# Bohm criterion for cold ions

A wall at negative potential in a plasma is covered by a sheath, a layer in which positive ions outnumber electrons. The Bohm criterion states how fast the ions must enter this layer:

$$u_s \ge u_B, \qquad u_B=\sqrt{\frac{eT_e}{M}} .$$

Here $u_s$ is the ion speed at the sheath edge, $M$ is the ion mass, $e$ is the elementary charge and $T_e$ is the electron temperature in volts, so that $eT_e$ is an energy. The derivation below shows that the condition is necessary, and that it is also sufficient for a monotonic sheath to exist under the stated premises.

## Premises and conventions

The coordinate $x$ increases towards the wall, and a prime on a physical quantity means $d/dx$. The potential is $\phi(x)$, the electric field is $E=-\phi'$, and the densities of ions and electrons are $n_i$ and $n_e$.

1. **Geometry.** The sheath is planar and steady.
2. **Ions.** They carry one positive charge and are cold: at each $x$ they share one velocity $u(x)>0$. Inside the sheath they undergo no collisions, and none are created or lost. The electric force alone acts on them.
3. **Electrons.** They are isothermal, and their pressure balances the electric force on them.
4. **Plasma side.** Measured in the sheath's own length scale, the plasma lies at $x\to-\infty$. There $\phi\to0$, $\phi'\to0$, $u\to u_s>0$, and both densities tend to the same value $n_s>0$.
5. **Monotonic potential.** From the plasma to the wall, $\phi$ falls steadily from zero to a wall value $\phi_w<0$.

Premise 4 says what "joining a quasineutral plasma" means here: equal densities and a vanishing field on the sheath scale. The name "sheath edge" refers to this limit.

## Step 1: the electron density

The electron pressure is $n_e eT_e$, and the electric force on the electrons per unit volume is $-en_eE=en_e\phi'$. Premise 3 sets the total force to zero:

$$0=en_e\phi'-eT_e n_e' .$$

Dividing by $en_eT_e$ gives $(\ln n_e)'=\phi'/T_e$. Integration from the plasma side, where $\phi=0$ and $n_e=n_s$, yields the Boltzmann relation

$$n_e=n_s\,e^{\phi/T_e}.$$

Since $\phi$ is negative in the sheath, the electron density falls towards the wall.

## Step 2: the ion density

Without collisions, the equation of motion of the steady cold ion stream is

$$Mu\,u'=-e\phi' .$$

Both sides are derivatives, of $\tfrac12Mu^2$ and of $-e\phi$. Integration from the plasma side gives energy conservation:

$$\tfrac12Mu^2+e\phi=\tfrac12Mu_s^2 .$$

Hence

$$u=u_s\sqrt{1-\frac{2e\phi}{Mu_s^2}} .$$

The radicand is at least 1 because $\phi\le0$, so the speed is real and never falls below $u_s$.

No ions are created or lost, so the flux $n_iu$ is constant and equals $n_su_s$. Therefore

$$n_i=\frac{n_su_s}{u}=n_s\left(1-\frac{2e\phi}{Mu_s^2}\right)^{-1/2}.$$

The ion density also falls towards the wall, because the ions accelerate while their flux stays fixed. The criterion will follow from comparing this fall with that of the electrons.

## Step 3: Poisson's equation in scaled form

Poisson's equation reads

$$\varepsilon_0\phi''=-e(n_i-n_e).$$

Introduce the dimensionless quantities

$$\chi=-\frac{\phi}{T_e},\qquad \xi=\frac{x}{\lambda_D},\qquad \lambda_D=\sqrt{\frac{\varepsilon_0T_e}{en_s}},\qquad K=\frac{Mu_s^2}{eT_e}=\frac{u_s^2}{u_B^2}.$$

The variable $\chi$ is positive in the sheath and grows towards the wall. The number $K$ is the squared ratio of the entry speed to $u_B$, so the Bohm criterion is the statement $K\ge1$.

In these variables $2e\phi/(Mu_s^2)=-2\chi/K$, and the densities become

$$\frac{n_i}{n_s}=\frac{1}{\sqrt{1+2\chi/K}},\qquad \frac{n_e}{n_s}=e^{-\chi}.$$

The left side of Poisson's equation is $-\varepsilon_0(T_e/\lambda_D^2)\,d^2\chi/d\xi^2$. Since $\varepsilon_0T_e/\lambda_D^2=en_s$, the common factor $-en_s$ cancels:

$$\frac{d^2\chi}{d\xi^2}=\rho(\chi),\qquad \rho(\chi)=\frac{1}{\sqrt{1+2\chi/K}}-e^{-\chi}.$$

The function $\rho$ is the net charge density divided by $en_s$. It vanishes at $\chi=0$, as quasineutrality requires.

## Step 4: the first integral

Multiply the scaled equation by $d\chi/d\xi$. The left side becomes the derivative of $\tfrac12(d\chi/d\xi)^2$. The right side becomes the derivative of

$$G(\chi)=\int_0^\chi\rho(t)\,dt .$$

The two parts of the integral are

$$\int_0^\chi\frac{dt}{\sqrt{1+2t/K}}=K\left(\sqrt{1+\frac{2\chi}{K}}-1\right),\qquad \int_0^\chi e^{-t}\,dt=1-e^{-\chi}.$$

On the plasma side both $\chi$ and $d\chi/d\xi$ tend to zero, so the integration constant is zero. The result is

$$\frac12\left(\frac{d\chi}{d\xi}\right)^2=G(\chi)=K\left(\sqrt{1+\frac{2\chi}{K}}-1\right)+e^{-\chi}-1 .$$

The left side is a square and cannot be negative. Every value of $\chi$ that occurs in the sheath must therefore satisfy $G(\chi)\ge0$.

Multiplying by $en_sT_e$ restores the physical units:

$$\tfrac12\varepsilon_0E^2=Mn_su_s(u-u_s)-eT_e(n_s-n_e).$$

The first term on the right is the gain in ion momentum flux between the edge and the point considered. The second is the drop in electron pressure. The ion gain must be at least as large as the electron drop, since the field term on the left is not negative.

## Step 5: slower ions are excluded

Near the edge, the sign of $\rho$ follows from its slope. Differentiation gives

$$\frac{d\rho}{d\chi}=-\frac1K\left(1+\frac{2\chi}{K}\right)^{-3/2}+e^{-\chi},\qquad \left.\frac{d\rho}{d\chi}\right|_{\chi=0}=1-\frac1K .$$

Suppose that $K<1$. The slope at $\chi=0$ is then negative. Because $\rho(0)=0$ and the slope is continuous, there is an interval $0<\chi<\delta$ in which $\rho<0$. Integrating $\rho$ from zero shows that $G<0$ in the same interval.

A monotonic sheath starts from $\chi=0$ and reaches a positive wall value. Being continuous, $\chi$ must pass through small positive values that lie in this interval. There the first integral would equate a square to a negative number. This is a contradiction, so no such sheath exists for $K<1$. Hence

$$K\ge1\quad\Longleftrightarrow\quad u_s\ge u_B=\sqrt{\frac{eT_e}{M}} .$$

**Reading in terms of densities.** To first order in $\chi$,

$$\frac{n_i}{n_s}\approx1-\frac{\chi}{K},\qquad \frac{n_e}{n_s}\approx1-\chi .$$

Slow ions are strongly accelerated in relative terms by a small potential drop, so their density falls steeply. For $K<1$ it falls faster than the electron density, and a negative space charge forms where a positive one is needed.

**Reading in terms of waves.** For $K<1$, the linearised Poisson equation is

$$\frac{d^2\chi}{d\xi^2}=-q^2\chi,\qquad q^2=\frac1K-1>0 .$$

Its solutions are sinusoidal in $\xi$. Their amplitude does not decay towards the plasma, so a nonzero solution of this kind cannot meet the condition $\chi\to0$. For $K>1$ the sign of the right side is reversed. The solution that vanishes on the plasma side is then proportional to $e^{\kappa\xi}$ with $\kappa=\sqrt{1-1/K}$.

## Step 6: every speed from $u_B$ upwards is allowed

It remains to show that $K\ge1$ permits a complete sheath, including the case of equality. For $K\ge1$ and $\chi>0$,

$$1+\frac{2\chi}{K}\le1+2\chi<e^{2\chi}.$$

The last inequality holds because the power series of $e^{2\chi}$ contains $1+2\chi$ and further positive terms. Taking the inverse square root reverses the order:

$$\frac{1}{\sqrt{1+2\chi/K}}>e^{-\chi}.$$

Thus $\rho>0$ for every $\chi>0$, and its integral $G$ is positive as well. The space charge is positive throughout the sheath.

Now place the wall at $\xi=0$ with any chosen value $\chi_w>0$. Taking the positive root of the first integral and separating variables gives the position at which the potential variable equals $\chi$:

$$\xi(\chi)=-\int_\chi^{\chi_w}\frac{dt}{\sqrt{2G(t)}} .$$

For $0<\chi\le\chi_w$ the integrand is finite and positive, so $\xi(\chi)$ is finite and increases with $\chi$. Its inverse $\chi(\xi)$ is a monotonic profile. Differentiating $\tfrac12(d\chi/d\xi)^2=G(\chi)$ and dividing by the nonzero $d\chi/d\xi$ returns $d^2\chi/d\xi^2=\rho(\chi)$, so the profile solves Poisson's equation.

The plasma-side conditions must also hold. The ion term in $\rho$ is at most 1, hence

$$\rho(\chi)\le1-e^{-\chi}\le\chi,\qquad 2G(\chi)\le\chi^2 .$$

Therefore

$$-\xi(\chi)\ge\int_\chi^{\chi_w}\frac{dt}{t}=\ln\frac{\chi_w}{\chi}.$$

The right side grows without bound as $\chi\to0$. The profile thus reaches $\chi=0$ only in the limit $\xi\to-\infty$, and there $d\chi/d\xi=\sqrt{2G}\to0$. Premise 4 is met. The criterion $u_s\ge u_B$ is both necessary and sufficient.

## Step 7: the marginal case

At $K=1$ the first-order changes of the two densities are equal, and the second order decides:

$$\frac{n_i}{n_s}=1-\chi+\tfrac32\chi^2+\dots,\qquad \frac{n_e}{n_s}=1-\chi+\tfrac12\chi^2+\dots$$

The difference is $\rho=\chi^2+\dots$, which is positive. Integration gives $G=\tfrac13\chi^3+\dots$, so close to the edge

$$\frac{d\chi}{d\xi}\approx\sqrt{\tfrac23}\,\chi^{3/2},\qquad \frac{d}{d\xi}\chi^{-1/2}\approx-\frac{1}{\sqrt6}.$$

Far from the wall on the plasma side, the leading behaviour is therefore $\chi\approx6/\xi^2$. The potential approaches its plasma value as an inverse square of distance, in contrast to the exponential approach for $K>1$.

## Step 8: what the zero-field condition does

The vanishing edge field in premise 4 carries part of the result. To see this, keep $K<1$ but start at a point with $\chi=0$, equal densities and a finite scaled field $d\chi/d\xi=g>0$. The first integral becomes

$$\frac12\left(\frac{d\chi}{d\xi}\right)^2=\frac12g^2+G(\chi).$$

The net charge vanishes where $e^{2\chi}=1+2\chi/K$. At $\chi=0$ both sides equal 1, and the line on the right starts with the steeper slope. Since the exponential is strictly convex and eventually exceeds the line, they meet at exactly one positive value $\chi_m$. Below $\chi_m$ the charge is negative; above it, positive. So $G$ falls from zero to a minimum at $\chi_m$ and then rises.

A monotonic profile can pass $\chi_m$ if the right side stays positive there, which requires

$$g>\sqrt{-2G(\chi_m)} .$$

If $g$ is smaller, the slope reaches zero before $\chi_m$ and the potential turns back. If the two sides are equal, $\rho(\chi_m)=0$ makes the profile approach $\chi_m$ asymptotically without passing it. Slower ions thus need a finite field at the starting point, in conflict with premise 4.

## The energy needed before the sheath

The criterion fixes a minimum directed energy at the edge:

$$\tfrac12Mu_s^2\ge\tfrac12eT_e .$$

Consider an ion created at rest upstream, at a potential $\phi_0>0$ relative to the edge, that reaches the edge without collisions. Energy conservation gives $e\phi_0=\tfrac12Mu_s^2$, so

$$\phi_0\ge\tfrac12T_e .$$

This potential drop lies in the presheath, the region that accelerates ions between the plasma interior and the sheath edge. The mass cancels from this requirement: a heavier ion needs a lower speed but the same minimum energy.

## Numerical illustration: copper ions in a metal deposition source

Consider ionised copper vapour in front of a negatively biased substrate. The ions are Cu$^+$, whose mass is the atomic mass, 63.546 amu, less one electron mass. The model uses an assumed electron temperature $T_e=$ 3 V, an assumed edge density $n_s=$ 10¹⁷ m$^{-3}$ and an assumed potential drop of 20 V from the sheath edge to the substrate. The results below belong to this model.

**Minimum entry speed.** The formula for $u_B$ gives 2130 m/s. The corresponding directed energy is 1.50 eV per ion.

**Test of three entry speeds.** The table evaluates the scaled charge $\rho$ and the first integral $G$ at $\chi=$ 0.1, a potential 0.300 V below that of the edge.

| $u_s/u_B$ | $u_s$ in m/s | $K$ | $\rho$ | $G$ |
|---|---|---|---|---|
| 0.8 | 1710 | 0.640 | −0.0320 | −0.00195 |
| 1 | 2130 | 1 | 0.00803 | 2.83 × 10⁻⁴ |
| 1.2 | 2560 | 1.44 | 0.0322 | 0.00159 |

In the first row $G$ is negative, so a field-free edge cannot be joined to this sheath. The other two rows have positive space charge and a real field.

Step 5 is illustrated by plotting the first integral $G$ against $\chi$, with $u_s/u_B$ held at each of the three values in the table. For $u_s/u_B=$ 0.8, $G$ drops below zero as soon as $\chi$ leaves zero, so the sheath cannot start from a field-free edge. At $u_s/u_B=1$ and 1.2, it rises from zero and stays positive.

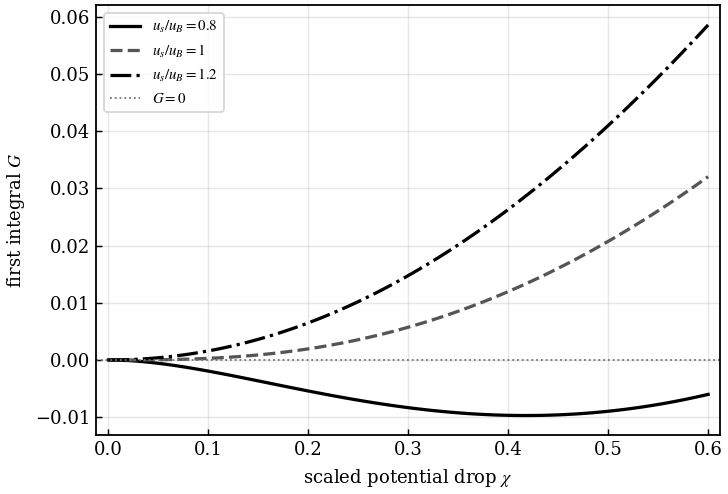

For the slow ions of the first row, the net charge changes sign at $\chi_m=$ 0.417. By Step 8, a monotonic profile past this point would need a field above 10.3 V/mm at its starting point.

**Sheath at the marginal speed.** Now take $u_s=u_B$, so $K=1$. The length scale is $\lambda_D=$ 40.7 µm, and the scaled wall potential is $\chi_w=$ 6.67. The field at the substrate is

$$E_w=\frac{T_e}{\lambda_D}\sqrt{2G(\chi_w)},$$

which evaluates to 139 V/mm. The integral of Step 6, taken from $\chi=1$ to $\chi_w$ and multiplied by $\lambda_D$, gives a distance of 200 µm between the point at $\phi=-T_e$ and the substrate.

The ion current density is $en_su_B=$ 34.2 A/m$^2$. Each ion reaches the substrate with its entry energy plus the energy gained in the sheath, a total of 21.5 eV, at a speed of 8080 m/s.